Question: When can I replace diffusion in a zeolite cage by a single random jump?

I simulate a molecule in a spherical zeolite cage with overdamped Langevin dynamics. The wall reflects the molecule, and a trajectory ends when it reaches a window. I want to replace all this by one jump with a constant rate for each window, as in kinetic Monte Carlo. From which distribution inside the cage is that correct? Why should the exit time be exponential and independent of the exit point? And if I release the molecule near the centre instead, how long a time t_corr must I wait before I may switch to the jump?

Answer

You need the quasi-stationary distribution (QSD), the distribution that keeps its shape among the surviving trajectories. Problems 1 to 4 derive it, its exit law and t_corr for a general domain. Problems 5 to 8 apply the results to a cage with two windows.

Premises and notation

The position X of the molecule obeys

dX = −βD∇V dt + √(2D) dW,

where W is standard Brownian motion, β the inverse thermal energy and D a constant diffusion coefficient. The domain Ω is bounded and connected, with volume |Ω| and a smooth boundary, and the potential V is smooth up to that boundary. The outward normal is n̂, and ∂⊥ is the derivative along it. The absorbing part Γ of the boundary has nonzero area and consists of finitely many windows with smooth rims. The rest of the boundary, if there is any, reflects.

Let τ be the time at which X first reaches Γ, and Y the point where it does so. The density p(x,t) of trajectories not yet absorbed obeys the Fokker–Planck equation

∂p/∂t = Lp = −∇·J,   J = −D(∇p + βp∇V),

with the Dirichlet condition p = 0 on Γ and with J·n̂ = 0 on the reflecting wall. The survival probability is S(t) = ∫p dx, and the density conditioned on survival is q = p/S.

Let ρ be the Boltzmann density, proportional to exp(−βV) and normalised on Ω. Define ⟨f,g⟩ = ∫ρfg dx and ‖f‖² = ⟨f,f⟩. The initial density is written p₀ = ρh₀, and ‖h₀‖ is taken to be finite.

Problem 1. Solve the Fokker–Planck equation by eigenfunctions. Show that the lowest decay rate is positive and nondegenerate, with a positive eigenfunction.

Solution. Put p = ρh. Since ∇ρ = −βρ∇V, the drift cancels from the current:

J = −Dρ∇h,   ∂h/∂t = −Kh,   Kh = −(D/ρ)∇·(ρ∇h).

The boundary conditions become h = 0 on Γ and ∂⊥h = 0 on the wall. For two functions that obey them, the surface term in an integration by parts vanishes, so

⟨f,Kg⟩ = D∫ρ∇f·∇g dx.

Thus K is symmetric. Write E(f) = D∫ρ|∇f|² dx. By the spectral theorem for elliptic operators on a bounded domain, K has a complete orthonormal set of eigenfunctions uₙ with eigenvalues λ₁ ≤ λ₂ ≤ … tending to infinity. By the Rayleigh principle, λ₁ is the minimum of E(f)/‖f‖² over functions that vanish on Γ.

If λ₁ were zero, u₁ would be constant, and a constant that vanishes on Γ is zero. Hence λ₁ > 0. The function |u₁| has the same Rayleigh quotient as u₁, so it is an eigenfunction too, and the strong maximum principle makes it positive throughout the interior. Every eigenfunction belonging to λ₁ therefore has one sign. Two such functions cannot be orthogonal, so λ₂ > λ₁. We choose u₁ > 0 and call γ = λ₂ − λ₁ the gap.

With cₙ = ⟨h₀,uₙ⟩ and mₙ = ⟨1,uₙ⟩, the solution is

p = ρ Σₙ cₙ exp(−λₙt) uₙ,   S = Σₙ cₙmₙ exp(−λₙt).   (1)

Both c₁ and m₁ are positive, because u₁ > 0 and h₀ ≥ 0.

Problem 2. A QSD is an initial density for which q(x,t) = p₀(x) at all times. Find all of them.

Solution. The definition requires p = S(t)p₀. By (1), this means

cₙ exp(−λₙt) = S(t)cₙ for every n.

Since c₁ > 0, the case n = 1 gives S = exp(−λ₁t). Since λₙ > λ₁ for n ≥ 2, all other cₙ must vanish. Normalisation leaves one candidate,

ν = ρu₁/m₁.   (2)

It is nonnegative, and (1) shows that it evolves into p = exp(−λ₁t)ν, so it is a QSD. From L(ρh) = −ρKh we get Lν = −λ₁ν, with ν = 0 on Γ. The QSD is therefore the first Dirichlet eigenfunction of the Fokker–Planck operator, normalised to unit integral, with zero flux through any reflecting wall.

Problem 3. Start from ν. Find the joint law of the exit time τ and the exit point Y.

Solution. The probability of absorption in the surface element dA during dt is J·n̂ dA dt. For p = exp(−λ₁t)ν the current factorises:

J(x,t) = exp(−λ₁t)J₁(x),   J₁ = −Dρ∇u₁/m₁.

No current crosses the wall, so the divergence theorem gives

∫Γ J₁·n̂ dA = ∫∇·J₁ dx = −∫Lν dx = λ₁.

The normalised boundary flux is then

w(y) = J₁·n̂/λ₁ = −Dρ ∂⊥u₁/(λ₁m₁),   y on Γ.   (3)

It integrates to one. It is nonnegative because u₁ is positive inside and zero on Γ. The joint law is

P(τ in dt, Y in dA) = [λ₁ exp(−λ₁t) dt] × [w(y) dA].   (4)

This is a product of two probability densities. Hence τ is exponential with mean 1/λ₁, the point Y has density w, and the two are independent.

Let Pᵢ be the integral of w over window i, and set kᵢ = λ₁Pᵢ, so that the kᵢ add up to λ₁. Give each window an independent exponential clock of rate kᵢ. The probability that clock i rings in dt while the others are still silent is kᵢ exp(−λ₁t) dt, which is (4) integrated over window i. The kᵢ are thus the kinetic Monte Carlo rates you asked for.

Problem 4. For a general start, bound the distance between q and ν, and derive t_corr.

Solution. Use the total variation distance d(t) = ½∫|q − ν| dx. It is the largest difference between the probabilities that q and ν assign to the same event. Split off the first mode in (1):

exp(λ₁t)p = ρ(c₁u₁ + δ),   δ = Σ cₙ exp(−(λₙ − λ₁)t) uₙ over n ≥ 2.

Orthonormality gives

‖δ‖ ≤ exp(−γt) √(‖h₀‖² − c₁²).

Put f = ρ(c₁u₁ + δ) and g = ρc₁u₁, with integrals F = exp(λ₁t)S and G = c₁m₁. Then q = f/F and ν = g/G, so

q − ν = (f − g)/G + (f/F)(G − F)/G.

By the Cauchy–Schwarz inequality, ∫|f − g| dx = ⟨1,|δ|⟩ ≤ ‖δ‖, and hence also |G − F| ≤ ‖δ‖. Each of the two terms therefore contributes at most ‖δ‖/G to ∫|q − ν| dx. For all t ≥ 0,

d(t) ≤ C exp(−γt),   C = √(‖h₀‖² − c₁²)/(c₁m₁).   (5)

The inequality F ≥ G − ‖δ‖ also bounds the survival probability:

S(t) ≥ c₁m₁ exp(−λ₁t)[1 − C exp(−γt)].   (6)

To see that the exponent in (5) is attained, keep the slowest term of δ. If λ₂ is degenerate, choose u₂ along the projection of h₀ on its eigenspace. As t → ∞,

exp(γt)(q − ν) → [c₂/(c₁m₁)] ρ [u₂ − (m₂/m₁)u₁].

The limit is nonzero when c₂ ≠ 0, since u₁ and u₂ are linearly independent. When c₂ = 0, the next eigenvalue present in h₀ takes the place of λ₂, and the convergence is faster.

Now choose a tolerance ε between 0 and 1. By (5), d ≤ ε from the time

t_corr = ln(C/ε)/(λ₂ − λ₁)   (7)

onwards, with t_corr = 0 if C ≤ ε. The gap sets the time scale, while the start and the tolerance enter through the logarithm.

Suppose a trajectory has survived to a time t ≥ t_corr. By the Markov property, the probability of any event concerning its remaining lifetime and exit point is ∫qφ dx. Here φ(x), the probability of that event for a start at x, lies between 0 and 1. Replacing q by ν changes the integral by at most d. So (4) describes the remaining time and the exit point with an error of at most ε in every probability.

Problem 5. Model the cage as a ball of radius R, the region accessible to the centre of the molecule, with V = 0 inside. Two absorbing windows are spherical caps of half-angle θ₀ < π/2 around the poles, and the rest of the sphere reflects. The molecule starts uniformly distributed in a concentric ball of radius b ≤ R. Find the window probabilities, and bound t_corr in terms of an upper bound λ₊ on λ₁.

Solution. Now ρ = 1/|Ω| with |Ω| = 4πR³/3, and K = −D∇². Reflection in the equatorial plane turns u₁ into a positive normalised eigenfunction with the same eigenvalue, which by Problem 1 is u₁ itself. The flux (3) shares this symmetry, so each window has probability ½ and rate λ₁/2.

For the gap, compare with the closed cage, whose whole surface reflects. Its eigenfunctions are spherical Bessel functions jₗ(κr) times spherical harmonics, with jₗ′(κR) = 0 and eigenvalues Dκ². The lowest is the constant, with μ₁ = 0.

Among l ≥ 1, the term l(l+1)/r² in the Rayleigh quotient makes l = 1 the lowest. The first nonconstant mode with l = 0 needs j₀′ = −j₁ = 0, and the first positive zero of j₁ lies beyond its first maximum. The second eigenvalue is therefore

μ₂ = x₁²D/R²,

where x₁ = 2.0816 is the first positive root of j₁′(x) = 0, that is, of (x² − 2) sin x + 2x cos x = 0.

Opening the windows restricts the trial functions to those that vanish on Γ, so the min–max principle gives λ₂ ≥ μ₂. Next expand u₁ in the modes of the closed cage. The constant mode carries the weight m₁², and the remaining weight 1 − m₁² belongs to eigenvalues of at least μ₂. Thus

λ₁ = E(u₁) ≥ μ₂(1 − m₁²).   (8)

Suppose λ₁ ≤ λ₊ < μ₂, and put η = λ₊/μ₂. Then γ ≥ μ₂ − λ₊ and m₁² ≥ 1 − η.

For the chosen start, ‖h₀‖² = (R/b)³. Also, c₁ is the mean of u₁ over the small ball, and m₁ is its mean over the cage. The average of u₁ over a sphere of radius r solves the radial Helmholtz equation and is regular at the origin, so it equals u₁(0) sin(κr)/(κr) with κ² = λ₁/D. Because κR < x₁ < π, this average decreases from the centre to the wall. Hence c₁ ≥ m₁ and c₁m₁ ≥ 1 − η. Inserting these bounds in (5) and (7) gives

C ≤ C₊ = (R/b)^(3/2)/(1 − η),

t_corr ≤ t* = ln(C₊/ε)/(μ₂ − λ₊).   (9)

By (6), the probability of surviving until t* obeys

S(t*) ≥ (1 − η)(1 − ε) exp(−λ₊t*).   (10)

Problem 6. Construct the upper bound λ₊.

Solution. Any trial function that vanishes on the windows gives an upper bound through its Rayleigh quotient. The rim of a window bounds a flat disc of radius a = R sin θ₀. Let z be the depth below that disc, towards the centre, and s the distance from the polar axis. Introduce oblate spheroidal coordinates

s = a√((1 + ξ²)(1 − ζ²)),   z = aξζ,

with ξ ≥ 0 and 0 ≤ ζ ≤ 1. The disc is ξ = 0. The volume element is a³(ξ² + ζ²) dξ dζ times the element of azimuth, and a function u(ξ) has

|∇u|² = (1 + ξ²)u′²/[a²(ξ² + ζ²)].

Integration over ζ and the azimuth leaves the volume element 2πa³(ξ² + 1/3) dξ and the gradient integral 2πa∫(1 + ξ²)u′² dξ.

The half-spheroid ξ ≤ cot θ₀ reaches the centre of the cage, where it touches the one belonging to the other window. Put χ = π/2 − θ₀. Take u = 0 between each disc and its cap, u = (arctan ξ)/χ within each half-spheroid, and u = 1 in the rest of the cage. This function is continuous in the cage and vanishes on both windows.

Over one whole half-spheroid, the integral of |∇u|² is 2πa/χ, and the integral of 1 − u² is

v = 2πa³ ∫ (ξ² + 1/3)[1 − (arctan ξ)²/χ²] dξ, from 0 to cot θ₀.

The volume between a disc and its cap is

v₀ = πR³(1 − cos θ₀)²(2 + cos θ₀)/3.

Parts of the half-spheroids lie outside the cage. Counting them overestimates both ∫|∇u|² dx and ∫(1 − u²) dx, and each of these changes raises the quotient. Provided the denominator is positive,

λ₁ ≤ λ₊ = 4πaD/[χ(|Ω| − 2v₀ − 2v)].   (11)

Problem 7. Bound λ₁ from below, and find its limit for small windows.

Solution. Let σ be a surface density of total integral one that vanishes on the wall. Take it proportional to 1/√(cos θ − cos θ₀) on the northern window, with θ the polar angle, and mirror it on the southern one. The Abel transform of the Legendre polynomial Pₗ is

∫ Pₗ(cos θ) sin θ dθ/√(cos θ − cos θ₀) = 2√2 sin((l + ½)θ₀)/(2l + 1),

with θ running from 0 to θ₀. The moments Mₗ = ∫σPₗ dA therefore vanish for odd l, and for even l they are

Mₗ = sin((l + ½)θ₀)/[(2l + 1) sin(θ₀/2)].

Define, with the sum over l = 2, 4, 6, …,

ψ = −r²/(6|Ω|) − Σ (2l + 1)Mₗ (r/R)ˡ Pₗ(cos θ)/(4πRl).

This function obeys ∇²ψ = −1/|Ω| inside and ∂⊥ψ = −σ on the sphere. The product σu₁ vanishes on the whole sphere, so Green's identity gives ∫∇ψ·∇u₁ dx = m₁. Since ∫|∇u₁|² dx = |Ω|λ₁/D, the Cauchy–Schwarz inequality yields

m₁² ≤ λ₁t₀,   t₀ = (|Ω|/D)∫|∇ψ|² dx.

Terms of different l are orthogonal in this integral. In units of R²/D, the r² term contributes 1/15 to t₀, and each l contributes (2l + 1)Mₗ²/(3l). Thus

t₀ = (R²/D)[1/15 + B/(3 sin²(θ₀/2))],

B = Σ sin²((l + ½)θ₀)/[l(2l + 1)] over l = 2, 4, 6, …   (12)

Adding m₁² ≤ λ₁t₀ to 1 − m₁² ≤ λ₁/μ₂, which is (8), gives 1 ≤ λ₁(t₀ + 1/μ₂). Together with (11), this brackets the mean exit time from the QSD:

1/λ₊ ≤ 1/λ₁ ≤ t₀ + 1/μ₂.   (13)

Now let θ₀ → 0. In (11), χ tends to π/2 while v₀ and v tend to zero, so λ₊ approaches 8aD/|Ω|. In (12), B/θ₀ becomes a Riemann sum for ¼∫(sin x/x)² dx over the positive axis, which equals π/8. Hence t₀ approaches πR²/(6θ₀D), while 1/μ₂ stays fixed. Both sides of (13) have the same leading term, so

1/λ₁ ~ πR²/(6θ₀D) ~ |Ω|/(8aD) as θ₀ → 0.   (14)

In this limit each window has the rate 4aD/|Ω|. The time t* in (9) stays finite, so λ₁t_corr → 0: the surviving molecules reach the QSD in a vanishing fraction of their mean lifetime.

Problem 8. Evaluate the exit statistics and the waiting time for a model cage with the assumed parameters R = 0.5 nm, θ₀ = 0.1 rad and D = 10⁻⁹ m²/s. Take a start uniformly distributed in the ball of radius b = 0.25 nm about the centre, and a tolerance ε = 0.01.

Solution. The rim radius is a = 0.0499 nm, the volume is |Ω| = 0.524 nm³, and the diffusion time is R²/D = 250 ps. The closed cage has μ₂ = 17.3 ns⁻¹.

In (11), v₀ = 9.78 × 10⁻⁶ nm³ and v = 0.0166 nm³, so the denominator is positive and λ₊ = 0.870 ns⁻¹. This gives η = 0.0502, which is below one as Problem 5 requires.

In (12), put l = 2n. Each term is less than 1/(8n²), so the terms beyond n = N add up to less than 1/(8N). Summing N = 500 terms and adding 1/(8N) preserves the inequality (13) and gives t₀ ≤ 1.30 ns. The mean exit time from the QSD then satisfies

1.15 ns ≤ 1/λ₁ ≤ 1.36 ns.

The small-window expression πR²/(6θ₀D) = 1.31 ns lies within this bracket. Each window is chosen with probability ½, independently of the exit time, and its rate λ₁/2 lies between 0.367 and 0.435 ns⁻¹.

The gap is at least μ₂ − λ₊ = 16.5 ns⁻¹, and C₊ = 2.98. Equation (9) gives

t_corr ≤ t* = 346 ps,

which is at most 0.30 times the mean exit time. By (10), a fraction of at least 0.70 of the trajectories is still in the cage at t*.

The bounds (13) on the mean exit time close in on the small-window expression (14) as the windows shrink, while the waiting time t* levels off and becomes an ever smaller fraction of the lifetime. These times are plotted against θ₀, with R = 0.5 nm, D = 10⁻⁹ m²/s, b = 0.25 nm and ε = 0.01 held fixed. For the widest windows shown, t* exceeds even the upper bound on 1/λ₁, so the jump saves most when the windows are small.

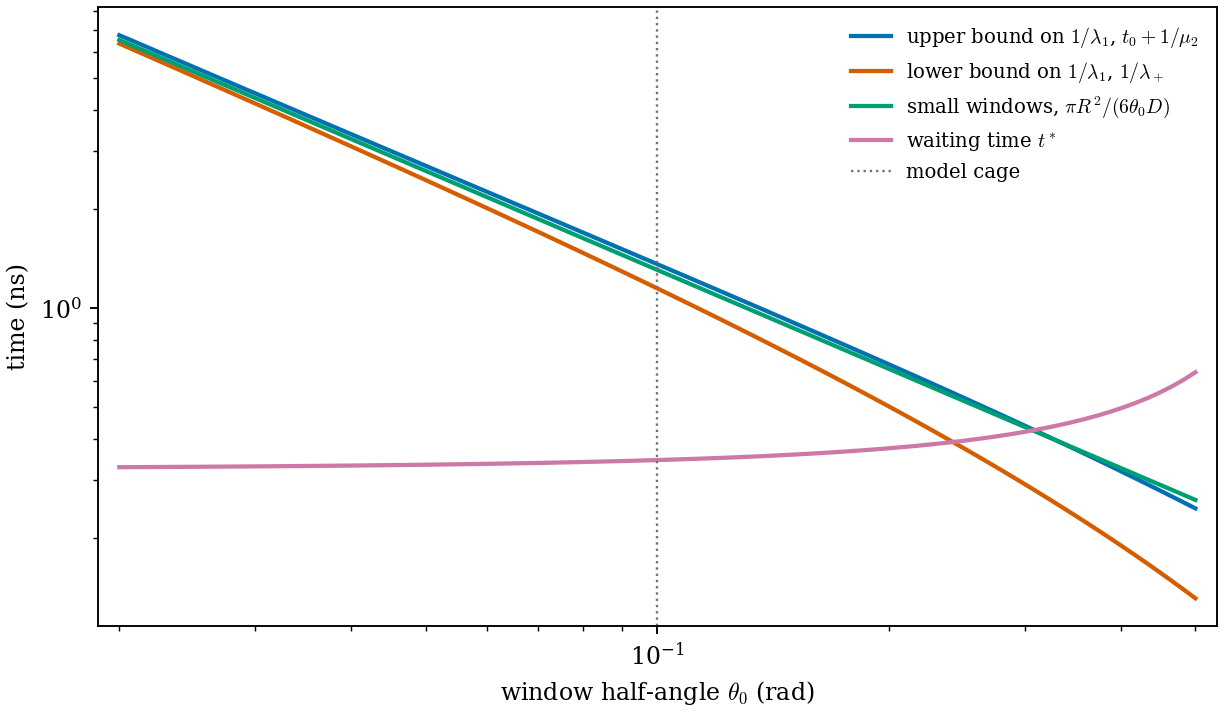

For this model cage, draw the starting point uniformly from the ball of radius b about the centre, run the Langevin dynamics for 346 ps and keep any exit that occurs in that time. If the molecule is still inside, draw its remaining lifetime from the exponential law of rate λ₁, and independently pick either window with probability ½. Every probability for the exit time and the window then differs from that of the full diffusion by at most 0.01.